Dear colleague,

The fraction g = τ_W/τ of Fock exchange in a local hybrid lies between 0 and 1 and keeps its values when a system is uniformly compressed. I derive both properties for you here, then the behaviour near each bound, with numbers for H and H⁻.

Conventions and bounds

I use Hartree atomic units, with lengths in a₀ = 52.9 pm and energies in hartrees of 27.21 eV. The electrons are nonrelativistic, the nucleus is fixed, the state is a single determinant, and correlation is left out. Quantities refer to one spin channel unless I say otherwise. Its occupied orthonormal orbitals φ_μ define

n = Σ|φ_μ|², τ = ½ Σ|∇φ_μ|², τ_W = |∇n|²/(8n), j = Im Σ φ_μ*∇φ_μ,

and g is defined wherever n and τ are positive. Since Σ φ_μ*∇φ_μ = ∇n/2 + ij, the Cauchy–Schwarz inequality with its remainder written out (Lagrange's identity) gives

τ = τ_W + |j|²/(2n) + [1/(2n)] Σ_(μ<ν) |φ_μ∇φ_ν − φ_ν∇φ_μ|². (1)

No term on the right is negative, so 0 ≤ g ≤ 1. The lower bound is reached where ∇n = 0. For one real orbital the last two terms vanish, and g = 1.

A current can lower g even for one electron. Take the hydrogen 2p orbital φ ∝ (x + iy) exp(−r/2). In the plane z = 0 it has τ_W = (n/2)(1/r − 1/2)² and |j|²/(2n) = n/(2r²), so

g = (1 − r/2)²/[1 + (1 − r/2)²],

which vanishes on the ring r = 2.

The hybrid and its scaling

The local hybrid exchange energy is

E_x = Σ_spins ∫ [g e_F + (1 − g) e_L] d³r. (2)

With the density matrix ρ(r, r′) = Σ φ_μ(r)φ_μ*(r′), I take the Fock and local-density (LDA) energy densities to be

e_F = −½ ∫ |ρ(r, r′)|²/|r − r′| d³r′, e_L = −(3/4)(6/π)^(1/3) n^(4/3).

Now replace each orbital by λ^(3/2) φ_μ(λr), which preserves its norm. At corresponding points n acquires a factor λ³, both τ and τ_W acquire λ⁵, and both e_F and e_L acquire λ⁴. Hence

g(r) → g(λr), E_x → λE_x.

Uniform compression or dilution therefore moves the pattern of g without changing its values, and produces no crossover between Fock and LDA exchange. Crossovers must come from dimensionless measures of shape.

Small gradients

Define the local Fermi wave number k = (6π²n)^(1/3) and the dimensionless derivatives

s = |∇n|/(2kn), q = ∇²n/(4k²n).

A filled Fermi sphere at rest has τ₀ = (3/10)k²n, while τ_W = k²ns²/2 = (5/3)s²τ₀. In the uniform gas s = 0, so g = 0 and (2) reduces to LDA exchange.

Suppose next that the determinant is a current-free (j = 0) ground state of noninteracting electrons in a smooth local potential, and that its density varies slowly, the mth derivatives being of order n(εk)^m with ε ≪ 1. The Kirzhnits gradient expansion to second order, τ = τ₀ + τ_W/9 + ∇²n/6, then gives

g = (5/3)s² [1 − (5/27)s² − (20/9)q + O(ε⁴)]. (3)

The leading term reaches equal mixing, g = 1/2, at s = √(3/10) = 0.548, which sets the crossover scale of this expansion. Beyond s = √(3/5) = 0.775 that term alone would violate the upper bound.

One real orbital per spin: H and H⁻

For one real orbital, g = 1 and |ρ(r, r′)|² = n(r)n(r′). Then e_F = −nv/2, where v is the Coulomb potential generated by n, and (2) cancels the orbital's Hartree self-energy. This proves that the hybrid is exact for one-electron exchange when the orbital is real.

For a 1s orbital with exponent ζ,

n = (ζ³/π) exp(−2ζr), v = [1 − (1 + ζr) exp(−2ζr)]/r.

Integration gives, per electron, a Fock energy −5ζ/16 and an LDA energy −Cζ, where C = (81/256)(6/π²)^(1/3) = 0.2680. Both are linear in ζ, as scaling requires, so LDA supplies 85.8 percent of the Fock value at every ζ.

The same density has

s = (6π)^(−1/3) exp(2ζr/3), q = s²[1 − 1/(ζr)].

Thus s is smallest at the nucleus, where it is 0.376 and q diverges, and it grows without limit outward. The premise of slow variation in (3) fails: (5/3)s² starts at 0.235 and passes 1 at ζr = 1.09, whereas g is 1 throughout.

The H ground state has ζ = 1. For H⁻ I take a model with two electrons of opposite spin in one such orbital, around a nuclear charge Z. The kinetic energy is ζ², the nuclear attraction −2Zζ, the Hartree energy 5ζ/4 and the hybrid exchange −5ζ/8. Their sum is least at ζ = Z − 5/16, where it equals −(Z − 5/16)². For Z = 1 you obtain:

H: ζ = 1, hybrid exchange −8.50 eV, LDA exchange −7.29 eV.
H⁻: ζ = 0.6875, hybrid exchange −11.7 eV, LDA exchange −10.0 eV.

The one-electron ion has energy −Z²/2, so the energy needed to remove one electron is

D = (Z − 5/16)² − Z²/2 = (Z²/2)[1 − 5/(4Z) + 25/(128Z²)].

At large Z, repulsion enters as the relative correction −5/(4Z). On lowering Z, D changes sign at Z = 5(2 + √2)/16 = 1.067. For H⁻ it is −0.744 eV, so this model leaves the anion unbound even though it is free of self-interaction.

Unequal orbitals and the spin convention

Give the two electrons of H⁻ different 1s exponents, a for spin up and b < a for spin down. Each channel still has g = 1. Suppose, however, that you form the ratio from the spin-summed n and τ, and call it G. Identity (1), summed over the orbitals of both spins, again gives 0 ≤ G ≤ 1. Each orbital has |∇n| = 2ζn and τ = ζ²n/2 with its own exponent, so

G = (a + bw)²/[(1 + w)(a² + b²w)], w = n↓/n↑ = (b/a)³ exp[2(a − b)r].

Subtracting from 1 leaves

1 − G = (a − b)² w/[(1 + w)(a² + b²w)].

Where the inner orbital dominates, w ≪ 1, this tends to (1 − b/a)²w. Where the outer one dominates, w ≫ a²/b², it tends to (a/b − 1)²/w. The crossover lies at w = a/b, that is, at the radius

r_c = 2 ln(a/b)/(a − b).

In terms of this radius,

1 − G = (a − b)²/{a² + b² + 2ab cosh[2(a − b)(r − r_c)]}. (4)

So G has a single dip, with minimum G_min = 4ab/(a + b)² at r_c. The dip has half its depth where the hyperbolic cosine equals 2 + (a² + b²)/(2ab).

For weak splitting, write a = ζ(1 + δ) and b = ζ(1 − δ). Then G_min = 1 − δ² and r_c = (2/ζ)(1 + δ²/3 + …). For strong splitting, β = b/a ≪ 1, we have G_min = 4β(1 − 2β + …) and r_c = (2/a) ln(1/β)(1 + β + …). Between these regimes the minimum crosses equal mixing at β = 3 − 2√2 = 0.172. The depth depends on b/a alone, in agreement with the scaling law.

Using G in place of g in (2) changes the exchange energy by

ΔE = ∫ (1 − G) Σ_spins (e_L − e_F) d³r. (5)

For weak splitting, (4) gives 1 − G = δ² + O(δ⁴) at fixed r, and therefore

ΔE = 2ζ(5/16 − C)δ² + O(δ⁴).

For numbers I assume the model exponents a = 1 and b = 0.3, in units of 1/a₀. The minimum is then G_min = 0.710 at r_c = 3.44 a₀, with half depth at 2.00 a₀ and 4.88 a₀. Numerical integration of (5) gives ΔE = 0.208 eV, to be compared with the Fock exchange −5(a + b)/16, which is −11.1 eV. Since that Fock exchange cancels the two Hartree self-energies, ΔE is the self-interaction that the spin-summed ratio leaves in this model of H⁻. If you form g separately for each spin, it is zero for every a and b.

As the radius r grows, the spin-summed ratio G from (4), plotted for a = 1 in units of 1/a₀ and four values of b/a, passes through a single dip and returns toward 1, the value that g keeps everywhere in each spin channel. The dip deepens and moves outward as b/a falls. Its minimum is 0.710 for the model value b/a = 0.3, touches equal mixing at b/a = 3 − 2√2, and lies below it for stronger splitting.

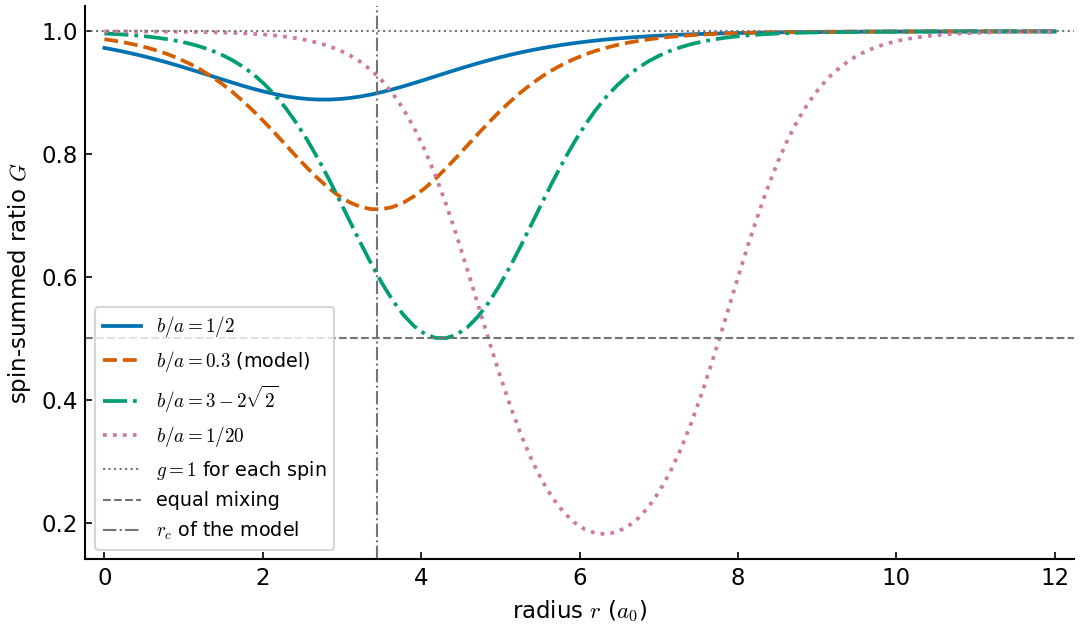

